Large core: what the walls do to the mode count

A channel core of area A and index n₁, in a uniform cladding of index n₂, guides about

N₀ = 2πA(n₁² − n₂²)/λ²

modes at vacuum wavelength λ, counting both polarisations and one direction of travel. The assumption examined here is the large core: the count contains the area of the core and nothing about its walls. For a core that is large but finite, the first correction is a term proportional to the perimeter.

The model is a rectangular core of width w = 10 µm and thickness d = 0.8 µm at λ = 1064 nm. The indices are assumed: n₁ = 2.00 for a nitride-like core and n₂ = 1.45 for an oxide-like cladding. Both media are lossless, isotropic and nonmagnetic. The numbers below belong to this model.

1. Where the assumption enters

Let q and p be the wave numbers in the core along the thickness and the width, β the propagation constant, and k₀ = 2π/λ. Then

q² + p² + β² = n₁²k₀².

A guided mode needs β > n₂k₀, which means

q² + p² < K², with K = k₀·NA and NA = √(n₁² − n₂²).

If the standing waves are spaced by π/d in q and π/w in p, each mode occupies an area π²/(wd) in the quadrant q, p > 0. The allowed quarter disk has area πK²/4. Two polarisations give

N₀ = 2 · (πK²/4) · wd/π² = AK²/(2π) = 2πA·NA²/λ².

The large-core assumption enters twice. The spacing π/d ignores the phase shift on reflection at a wall, and the replacement of a sum by an area ignores the edge of the quadrant at q = 0.

2. Keep the top and bottom walls

Treat first a strip with top and bottom walls of length w and periodic conditions across the width. Its modes separate into TE and TM with respect to these walls. The field in the cladding decays at the rate γ = √(K² − q²), and the continuity conditions give

qd = mπ + 2δ(q), m = 0, 1, 2, …

δ(q) = arctan(rγ/q), with r = 1 for TE and r = n₁²/n₂² for TM.

For each level q, the number of allowed lateral wave numbers, of both signs and spaced by 2π/w, is

F(q) = (w/π)√(K² − q²).

The mode count per polarisation is therefore the sum of F over the levels. To evaluate it, read m as a continuous function of q:

m(q) = [qd − 2δ(q)]/π.

At q = 0 the phase is δ = π/2, so m = −1. This point has zero field and is no mode. The trapezoidal rule started there reads

½F(0) + F(q₀) + F(q₁) + … ≈ ∫ F dm,

and F vanishes at the other end, q = K. Hence

Σ F(qₘ) ≈ ∫₀ᴷ F(q) [d/π − (2/π) dδ/dq] dq − ½F(0).

The three parts have distinct meanings:

• The term with d/π gives wdK²/(4π), the area count for one polarisation.
• The term with dδ/dq adds modes, because the field reaches into the cladding.
• The term −½F(0) = −wK/(2π) removes the weight of the missing level at q = 0.

For the second part, set q = K sin t. Then δ = arctan(r cot t) and

−dδ/dt = r/(sin²t + r²cos²t).

With s = sin t the integral becomes

∫₀ᴷ √(K² − q²) (−dδ/dq) dq = K ∫₀¹ r ds/[r² − (r² − 1)s²] = K g(r),

g(r) = arcosh(r)/√(r² − 1), with g(1) = 1 as the limit.

Adding TE and TM, the two walls change the strip count by

ΔN(strip) = (wK/π) B, with B = (2/π)[1 + g(n₁²/n₂²)] − 1.

3. From two walls to the perimeter

The strip has a total wall length 2w, so each unit of wall length contributes KB/(2π). For the rectangle, take the contributions of the four walls as additive and proportional to length, with corners adding no term proportional to length. With perimeter P = 2(w + d), the count becomes

N ≈ 2πA·NA²/λ² + (P·NA/λ) B.

The relative correction is

ΔN/N₀ = PλB/(2πA·NA).

It falls in inverse proportion to the size of the core when the shape, the indices and the wavelength are fixed.

The sign depends on the index contrast. Writing r = cosh x gives g = x/sinh x, which decreases as x grows. B passes through zero at n₁/n₂ = 1.88. Below this ratio, cladding penetration wins and the walls add modes. Above it, the missing level at q = 0 wins and the walls remove modes.

The wall coefficient B falls steadily as the index ratio n₁/n₂ rises, and it crosses from positive to negative at 1.88. The model channel, at n₁/n₂ = 1.38, lies on the side where the walls add modes. The curve is the formula for B with both polarisations included; it depends only on the index ratio, so no core size or wavelength has to be fixed.

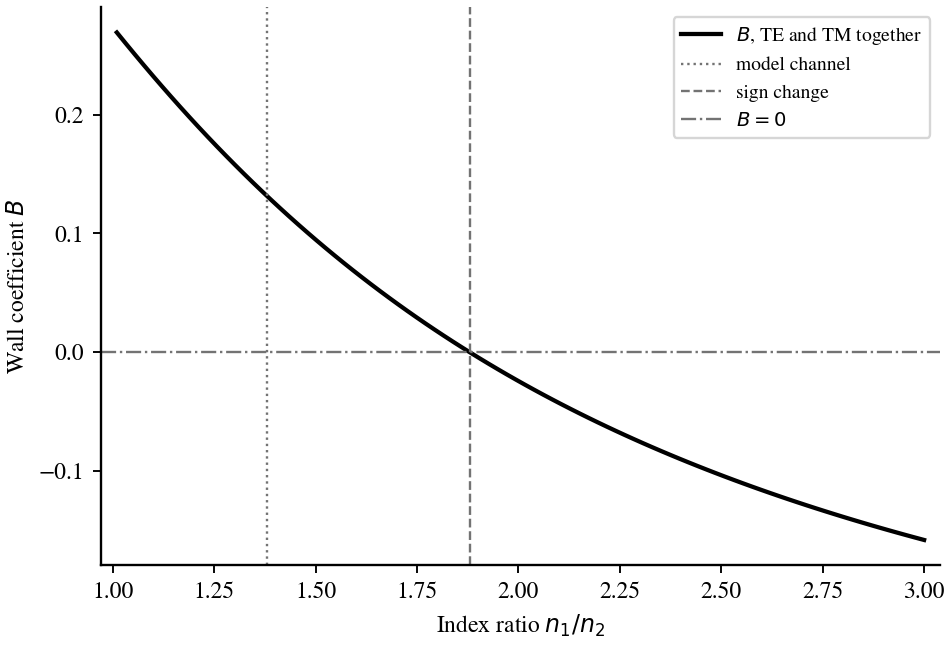

A direct count tests B without the trapezoidal rule. Solving for the number of levels in the strip and averaging the resulting count over thicknesses from Kd = 10π to 20π gives B = 0.13. The formula gives 0.13.

4. Size in the model channel

The inputs give NA = 1.38 and r = 1.90 for TM. The results are:

Area count N₀: 84.2
Top and bottom walls: +3.4
Side walls: +0.27
Full perimeter correction: +3.7
Corrected smooth count: 87.9

The perimeter correction is 4.4 % of the area count. These are smooth estimates, so they need not be whole numbers.

5. Check the thin direction

The trapezoidal rule assumes many levels across the thickness, Kd ≫ π. Its weak point is the end at q = K, where F falls as a square root. One level spacing π/d below K, F is about (w/π)√(2πK/d). Compared with the wall scale wK/π, this is a fraction √(2π/(Kd)). The fraction tends to zero for a thick core, which makes the wall term the first correction in that limit.

In the model channel Kd/π = 2.07, so there are three levels per polarisation, and the fraction is 0.98. The smoothing across the thickness is therefore not justified by its own condition. The remedy is to solve the level equation for m = 0, 1 and 2 in both polarisations and sum F directly, keeping the lateral direction smooth:

N(strip) = Σ (w/π)√(K² − qₘ²) = 85.7.

This exceeds N₀ by 1.4, whereas the smooth formula for the same two walls predicts an excess of 3.4. The sign agrees, but the smooth formula overestimates the shift. The difference comes from the position of the third level, which lies close to cutoff and so carries few lateral modes.

For a channel design, the procedure follows from Kd/π and Kw/π. If both are large, add the perimeter term to the area count. If the thickness holds only a few levels but Kw/π is large, sum over those levels and smooth only across the width.